Complementary shells and particle–hole phase rules

A configuration l^N has N electrons in the Ω = 4l + 2 spin orbitals μ = (m_s, m) that share one radial function. All operators are restricted to this shell. Angular momenta are in units of ħ, phases follow Condon and Shortley, and the fermion operators obey {a(μ), a†(ν)} = δ(μ,ν). With −μ = (−m_s, −m), define

p(μ) = (−1)^(1/2 + l − m_s − m),  ã(μ) = p(μ) a(−μ).

Then p(μ)p(−μ) = −1, and both a†(μ) and ã(μ) are components of double tensors of spin rank ½ and orbital rank l. The coupled products

W(κk; rq) = Σ ⟨½ m_s ½ m_s′|κ r⟩⟨l m l m′|k q⟩ a†(μ) ã(μ′),  (1)

summed over μ and μ′, with κ = 0, 1 and k = 0, …, 2l, span the one-electron operators. We drop the components r, q where possible and call W nonscalar unless κ = k = 0. The number operator is N̂.

Problem 1. The conjugation operator

Construct a unitary operator U that maps l^N onto l^(Ω−N) and preserves S, L, M_S and M_L.

Solution. The ã(μ) obey the same anticommutation rules as the a†(μ), and their adjoints annihilate the full shell just as the a(μ) annihilate the vacuum. The prescription

U a†(μ₁)…a†(μ_N)|0⟩ = ã(μ₁)…ã(μ_N)|full⟩

therefore takes one orthonormal basis into another. It gives

U a†(μ) U⁻¹ = ã(μ),  U ã(μ) U⁻¹ = −a†(μ),  (2)

where the second relation follows from the adjoint of the first and p(μ)p(−μ) = −1. Each occupation number n(μ) becomes 1 − n(−μ), so N̂ becomes Ω − N̂.

The vacuum and the full shell are both ¹S states, and ã rotates like a†. Hence U commutes with spin and orbital rotations, and the two configurations contain the same terms. We define the state conjugate to |A⟩, including its phase, by

|Aᶜ⟩ = U|A⟩.  (3)

Problem 2. The phase rule

Relate the matrix elements of W(κk) in the two configurations.

Solution. By (2), conjugation replaces a†(μ)ã(μ′) in (1) by

−ã(μ)a†(μ′) = a†(μ′)ã(μ) − p(μ) δ(μ′,−μ).

In the first term, interchanging μ and μ′ in the Clebsch–Gordan coefficients produces the factor (−1)^(1−κ)(−1)^(2l−k) = −(−1)^(κ+k). The second term is summed with

Σ_m (−1)^(l−m) ⟨l m l −m|k 0⟩ = √(2l+1) δ(k,0)

and its spin counterpart. Thus

U W(κk) U⁻¹ = −(−1)^(κ+k) W(κk) − √Ω δ(κ,0) δ(k,0).  (4)

A nonscalar W is merely multiplied by a sign, so U⁻¹WU = UWU⁻¹, and

⟨Aᶜ|W(κk)|Bᶜ⟩ = −(−1)^(κ+k) ⟨A|W(κk)|B⟩.  (5)

Since U preserves all projections, the Wigner–Eckart theorem gives the same rule for reduced elements.

The spin S ∝ W(10) and the orbital momentum L ∝ W(01) keep their matrices. The spin–orbit coupling, built from W(11), changes sign, as does a crystal field built from W(0k) with even k > 0.

Problem 3. Coulomb intervals

Show that the two configurations have the same term intervals if their Slater integrals Fᵏ are equal.

Solution. Let Cᵏ_q = √[4π/(2k+1)] Y_kq. In terms of 3j symbols,

⟨l m|Cᵏ_q|l m′⟩ = (−1)^m (2l+1) (l k l; 0 0 0)(l k l; −m q m′).  (6)

The Coulomb repulsion is H_C = Σ_k Fᵏ Σ_(i<j) Cᵏ(i)·Cᵏ(j), with k = 0, 2, …, 2l. Introduce Tᵏ = Σ_i Cᵏ(i), which is proportional to W(0k). The product Tᵏ·Tᵏ contains each electron pair twice and one self term per electron. Summing the square of (6) over q and m′ gives that self term as c_k = (2l+1)(l k l; 0 0 0)². Therefore

H_C = ½F⁰ N̂(N̂−1) + ½ Σ_(k>0) Fᵏ (Tᵏ·Tᵏ − c_k N̂).

By (4), each Tᵏ with k > 0 changes sign, so its square is invariant. The remaining terms depend on N̂ alone, and replacing N by Ω − N yields

⟨Aᶜ|H_C|Bᶜ⟩ = ⟨A|H_C|B⟩ + δ(A,B) (2l+1−N) [(4l+1)F⁰ − Σ_(k>0) c_k Fᵏ]  (7)

for orthonormal states. The added constant is common to all terms, so the intervals are unchanged, even where terms with equal S and L mix. In the d shell, c₂ = c₄ = 2/7.

Problem 4. Fractional parentage

Express the parentage coefficients of l^(Ω−N) through those of l^(N+1), and find the parentage of d⁹.

Solution. Let X be a term of l^n and Y a term of l^(n−1). Up to a phase, the coefficient (X{|Y) is defined by writing ⟨X|a†(μ)|Y⟩ as √n (X{|Y) times the spin and orbital Clebsch–Gordan coefficients that couple Y and μ to X. Summing over μ and the projections of both terms gives

Σ |⟨X|a†(μ)|Y⟩|² = n [X] |(X{|Y)|²,  (8)

where [X] is the number of states of X.

Take A = SL in l^N and B = S′L′ in l^(N+1), suppressing further term labels. From (2), U⁻¹a†U = −ã, so

⟨Aᶜ|a†(μ)|Bᶜ⟩ = −p(μ) ⟨A|a(−μ)|B⟩ = −p(μ) ⟨B|a†(−μ)|A⟩*.

The sums (8) for the two pairs of terms are therefore equal:

(Ω−N)[A] |(Aᶜ{|Bᶜ)|² = (N+1)[B] |(B{|A)|².

Written out, this is

|(l^(4l+2−N) SL{|l^(4l+1−N) S′L′)| = √[(N+1)(2S′+1)(2L′+1) / ((4l+2−N)(2S+1)(2L+1))] |(l^(N+1) S′L′{|l^N SL)|.  (9)

For d⁹ put N = 1. Each term of d² has the single parent ²D, with a coefficient of modulus 1. The d⁸ parents of d⁹ ²D thus have weights (2S′+1)(2L′+1)/45. For ¹S, ³P, ¹D, ³F and ¹G these are 0.0222, 0.200, 0.111, 0.467 and 0.200, which sum to 1.

Problem 5. The half-filled shell

At N = 2l + 1, U maps the configuration onto itself. Find the resulting selection rules in the seniority v.

Solution. Define the quasispin operators

Q₊ = Σ_m (−1)^(l−m) a†(½,m) a†(−½,−m),  Q₋ = (Q₊)†,  Q_z = (N̂ − 2l − 1)/2.

Each pair of spin orbitals (μ, −μ) contributes quasispin ½ when empty or doubly occupied and 0 when singly occupied, so these operators obey the angular-momentum commutation rules. They commute with S and L, and terms can be chosen with definite Q. The seniority is the electron number of the lowest member of a quasispin multiplet, whence Q = (2l + 1 − v)/2.

The anticommutation rules give

[Q₋, a†(μ)] = ã(μ),  [Q₊, ã(μ)] = a†(μ).

Thus a† and ã are the +½ and −½ components of a quasispin doublet, and the rotation exp(−iπQ_y) reproduces (2). The fermion operators generate all operators of the shell, so this rotation equals U up to a phase. We absorb that phase in |full⟩.

By (1), W is a sum of zero components of quasispin tensors of ranks K = 0 and 1. The rotation multiplies such a component by (−1)^K. Comparison with (4) shows that W has rank 0 if κ + k is odd, and is then diagonal in v for every N. A nonscalar W with κ + k even has pure rank 1.

At half filling Q_z = 0, and U multiplies a state by (−1)^Q. By the Wigner–Eckart theorem in quasispin, the elements of a rank-1 tensor are proportional to ⟨Q 0 1 0|Q′ 0⟩, which vanishes unless Q′ = Q ± 1. Nonscalar tensors with κ + k even therefore connect only

v′ = v ± 2  (N = 2l + 1).  (10)

In particular, a half-filled term of definite seniority has no first-order crystal-field or spin–orbit splitting.

Problem 6. Ti³⁺ and Cu²⁺ in an octahedral oxide

A Ti³⁺ ion (d¹) and a Cu²⁺ ion (d⁹) each occupy a rigid, regular oxygen octahedron in a model memory oxide. With the fourfold axes as coordinate axes, take the one-electron Hamiltonian

h = V + ζ l·s,  V = (21Δ/10) [C⁴₀ + √(5/14) (C⁴₄ + C⁴₋₄)],

with Δ > 0 and ζ > 0. Find the levels of both ions from one diagonalisation.

Solution. By (6), V has diagonal elements Δ/10, −2Δ/5 and 3Δ/5 for |m| = 2, 1 and 0, and the element Δ/2 between m = 2 and m = −2. It gives three t₂g orbitals at −2Δ/5 and two e_g orbitals at 3Δ/5.

The Hamiltonian conserves m + m_s modulo 4 and splits into four blocks, paired by time reversal. One block contains |0↑⟩ and |1↓⟩. A block from the other pair contains

|e⟩ = (|2↑⟩ + |−2↑⟩)/√2,  |t⟩ = (|2↑⟩ − |−2↑⟩)/√2,  |u⟩ = |−1↓⟩.

Applying l·s = l_z s_z + (l₊s₋ + l₋s₊)/2 shows that (|t⟩ − √2|u⟩)/√3 is an eigenstate with energy

E₀ = −2Δ/5 + ζ.

With |w⟩ = (√2|t⟩ + |u⟩)/√3, the two bases (|0↑⟩, |1↓⟩) and (|e⟩, |w⟩) give the same matrix:

h₁₁ = 3Δ/5,  h₂₂ = −2Δ/5 − ζ/2,  h₁₂ = h₂₁ = √(3/2) ζ.

Besides the doublet E₀, the d¹ ion therefore has two quartets,

E± = Δ/10 − ζ/4 ± D/2,  D = √(Δ² + Δζ + 25ζ²/4).  (11)

Since D² − (Δ − 5ζ/2)² = 6Δζ > 0, the order is E₋ < E₀ < E₊.

For d⁹, the Coulomb energy (7) is a constant, which we drop. Both V and l·s change sign by (5), so the levels are −E₊ < −E₀ < −E₋, evaluated with that ion's Δ and ζ. The ground quartet derives from ²T₂g for Ti³⁺ and from ²E_g for Cu²⁺. The doublet lies above it by

(D − Δ + 5ζ/2)/2 for d¹,  (D + Δ − 5ζ/2)/2 for d⁹,

and the other quartet lies above it by D in both cases.

Problem 7. Magnetic splitting of the ground quartets

Add the Zeeman energy μ_B B M, with M = L_z + 2S_z and the spin g factor taken as 2. Find the values of M that split each ground quartet to first order in B. Evaluate the model for the assumed parameters Δ = 2.4 eV, ζ = 0.02 eV for Ti³⁺ and Δ = 1.2 eV, ζ = 0.1 eV for Cu²⁺.

Solution. In either two-state basis, the E₊ state has components (cos θ, sin θ) and the E₋ state has components (−sin θ, cos θ), where

tan 2θ = √6 ζ/(Δ + ζ/2),  0 < θ < π/4.

M also conserves m + m_s modulo 4, so it is diagonal within each quartet. In both bases M₁₁ = 1 and M₂₂ = 0. The element M₁₂ is 0 in the first and 2√(2/3) in the second. Time-reversed states have opposite values of M. The Ti³⁺ ground quartet therefore has

M = ±sin²θ,  ±[2√(2/3) sin 2θ − sin²θ].

The Cu²⁺ ground quartet is conjugate to the E₊ quartet, and (5) leaves the matrix of M unchanged. Hence it has

M = ±cos²θ,  ±[2√(2/3) sin 2θ + cos²θ].

The assumed parameters give the following model values.

Quantity | Ti³⁺ (d¹) | Cu²⁺ (d⁹)
Doublet excitation energy (eV) | 0.0302 | 1.11
Quartet excitation energy (eV) | 2.41 | 1.27
Smaller magnitude of M | 1.03 × 10⁻⁴ | 0.991
Larger magnitude of M | 0.0331 | 1.30

As ζ → 0, the orbital and spin moments cancel in the Ti³⁺ ground quartet, whereas the Cu²⁺ values tend to the spin values ±1. Conjugation reverses the order of the levels and preserves their moments, so the Cu²⁺ ground quartet carries the moments of the highest quartet of a d¹ ion with the same Δ and ζ.

The first-order Zeeman splitting of each ground quartet is fixed by θ, so the two magnitudes of M for d¹ and for d⁹ can be plotted against ζ/Δ alone. They start from 0 for d¹ and from 1 for d⁹, and each pair separates as spin–orbit coupling mixes the t₂g and e_g orbitals. The vertical lines mark the assumed ratios, 0.0083 for Ti³⁺ and 0.083 for Cu²⁺.

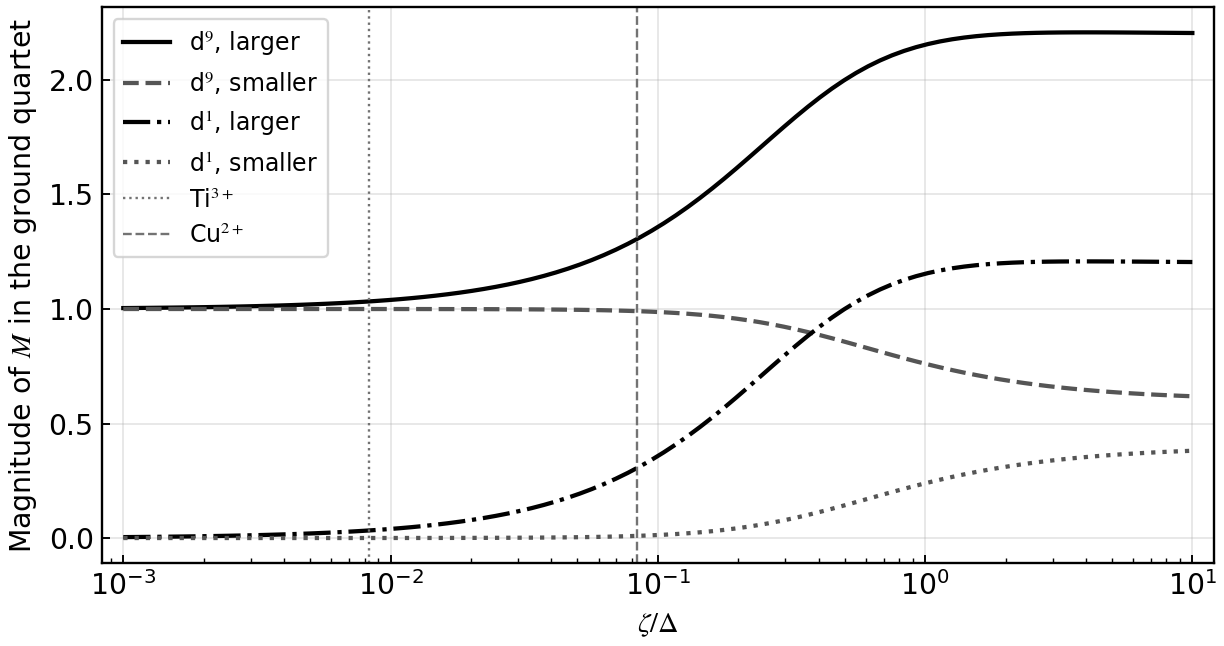

